Two lenses, two unknowns: reading the Stark effect of OH from its focusing voltages

Student: You want two molecular constants of OH from two voltages. What exactly was recorded?

Lecturer: A beam of OH in J = 3/2, upper Λ component, leaves a point on the axis at the lens entrance. We raise the voltage until it first refocuses at the exit, once with a hexapole and once with a quadrupole. These values are made for the exercise and rounded as readings are:

Mass m: 17.0 amu
Beam speed v, both runs: 600 ± 6 m/s
Inner radius r0, both lenses: 5 mm
Hexapole: length L_h = 25 cm, voltage V_h = 10.1 ± 0.1 kV
Quadrupole: length L_q = 100 cm, voltage V_q = 890 ± 10 V

The ± values are independent standard deviations. Mass, lengths and radius count as known. Electrodes alternate between +V0 and −V0, where V0 is V_h or V_q. A thin annular stop at mid-length selects rays whose largest radius is A = 4 mm in the hexapole and 0.5 mm in the quadrupole.

Student: A state of definite parity has no first-order Stark energy. So why should a hexapole focus it with a force proportional to r, as a linear Stark energy would give?

Lecturer: Because the field mixes the two Λ components. Call their zero-field splitting Δ and put the energy zero midway between them. With w = μ_eff E, the energy matrix has rows (Δ/2, w) and (w, −Δ/2). Its square is (Δ²/4 + w²) times the unit matrix and its trace is zero, so the upper level is

W = √(Δ²/4 + μ_eff² E²).

It rises with E, which makes the molecule a low-field seeker. For μ_eff E ≫ Δ/2, W tends to μ_eff E. For μ_eff E ≪ Δ/2, W tends to Δ/2 + sE² with s = μ_eff²/Δ.

Student: What have you left out?

Lecturer: Hyperfine structure and mixing with other J. I also take Hund's case (a) with Ω = 3/2, and |M| along the local field is conserved. Then μ_eff = μ|MΩ|/[J(J+1)], where μ is the permanent dipole moment. That is 3μ/5 for |M| = 3/2 and μ/5 for |M| = 1/2.

Student: Two values of |M| mean two foci. Which one did you record?

Lecturer: Let's get the focusing law first. The potential V0 (r/r0)ⁿ cos nθ of an ideal 2n-pole gives |E| = n V0 rⁿ⁻¹/r0ⁿ.

Hexapole, n = 3, linear limit: W = 3μ_eff V0 r²/r0³. The force is −6μ_eff V0 r/r0³, so

ω_h² = 6μ_eff V_h/(m r0³).

Quadrupole, n = 2, quadratic limit: W − Δ/2 = 4sV0² r²/r0⁴. The force is −8sV0² r/r0⁴, so

ω_q² = 8sV_q²/(m r0⁴).

I take sharp lens ends and a constant axial speed. A ray from the axis follows r = A sin ωt and first returns after t = π/ω. Refocusing at the exit therefore means ωL/v = π.

Now your question. In these limits both focusing voltages scale as 1/μ_eff, so |M| = 1/2 needs three times the voltage of |M| = 3/2. The first focus belongs to |M| = 3/2.

Student: Then we can invert.

Lecturer: Insert ω = πv/L in each law:

μ_eff = π² m v² r0³/(6 L_h² V_h) = 0.992 debye
s = π² m v² r0⁴/(8 L_q² V_q²), or s/h = 149 MHz/(kV/cm)²

Since s = μ_eff²/Δ, the splitting follows:

Δ = μ_eff²/s = (2π²/9) m v² r0² L_q² V_q²/(L_h⁴ V_h²)

This gives Δ/h = 1.67 GHz. The permanent dipole moment is μ = 5μ_eff/3 = 1.65 debye.

Field strength E runs along the horizontal axis of the plot, and the curves show W/h and its two limits for fixed μ_eff = 0.992 debye and Δ/h = 1.67 GHz. The vertical lines mark the fields at r = A: in the quadrupole W still follows the quadratic limit there, and in the hexapole it has joined the linear one.

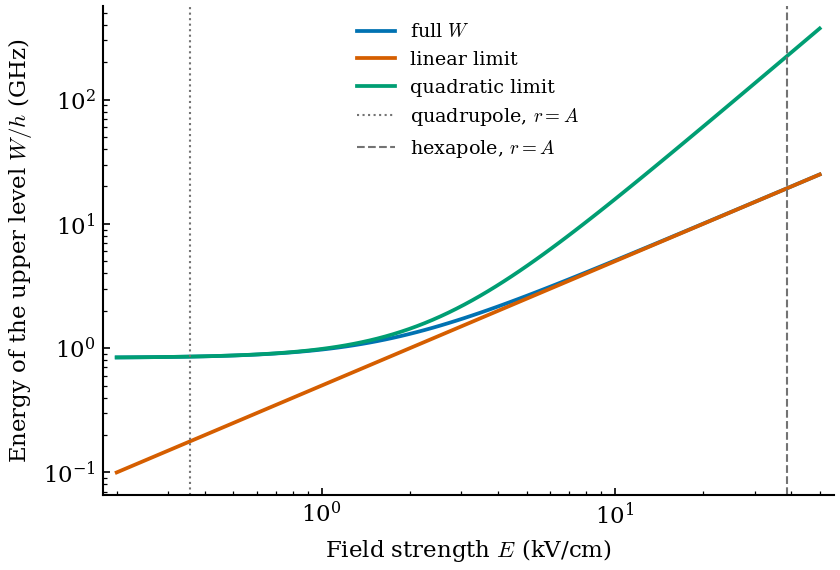

Student: Now the errors. I'd find the error of μ_eff, then that of s, and combine them in quadrature for Δ.

Lecturer: Write the small changes before you square anything:

δμ_eff/μ_eff = 2δv/v − δV_h/V_h
δs/s = 2δv/v − 2δV_q/V_q

The relative standard deviations are 2.2 percent for μ_eff and 3.0 percent for s. What does your recipe give for Δ?

Student: Twice the first, in quadrature with the second: 5.4 percent.

Lecturer: That treats the speed error in μ_eff and the speed error in s as independent. They are the same error. Subtract first:

δΔ/Δ = 2δμ_eff/μ_eff − δs/s = 2δv/v − 2δV_h/V_h + 2δV_q/V_q

The speed enters with 4 − 2 = 2. Now the three terms are independent:

σ_Δ/Δ = 2√[(σ_v/v)² + (σ_Vh/V_h)² + (σ_Vq/V_q)²] = 3.6 percent

Your recipe overstates the variance of (δΔ/Δ) by 16(σ_v/v)².

Student: I still object to the hexapole. On its axis the field is zero, so your linear limit fails there for every ray.

Lecturer: It does, so we compute the swing with the full W. Energy conservation gives the radial speed √(2[W(A) − W(r)]/m). Integrate dr over this speed, out to A and back, with r = A sin θ. The half-swing lasts πG/ω, with

G_h = (2/π) ∫ √{[√(1 + d²) + √(d² + sin⁴θ)]/(1 + sin²θ)} dθ
G_q = (2/π) ∫ √{[√(1 + x²) + √(1 + x² sin²θ)]/2} dθ

Both integrals run from 0 to π/2. Here d = Δ/(2μ_eff E) at r = A in the hexapole, and x = 2μ_eff E/Δ at r = A in the quadrupole. For d = 0 and x = 0 both factors are 1.

Student: But d and x contain the constants we are trying to find.

Lecturer: We use the values just inferred and make one pass of correction. They give d = 0.0431 and x = 0.213, hence G_h = 1.0035 and G_q = 1.0084. The half-swing must fill the flight time L/v, so ω = πGv/L. That multiplies μ_eff by G_h², s by G_q², and Δ by G_h⁴/G_q².

Student: And how far do the answers move?

Lecturer: μ_eff by 0.71 percent, s by 1.7 percent and Δ by −0.26 percent. Each shift is smaller than the standard deviation of the same quantity.

Student: So I may report the limiting values?

Lecturer: Yes, with the shifts stated beside them:

μ_eff = 0.992 ± 0.022 debye
μ = 1.65 ± 0.037 debye
Δ/h = 1.67 ± 0.060 GHz

Student: If I could improve one reading, should it be the speed?

Lecturer: For μ_eff, yes: the speed contributes 2.0 percent and the hexapole voltage 0.99 percent. For Δ, all three relative errors carry the same factor 2, so the largest of them matters most. Here that is the quadrupole voltage, at 1.1 percent before the factor.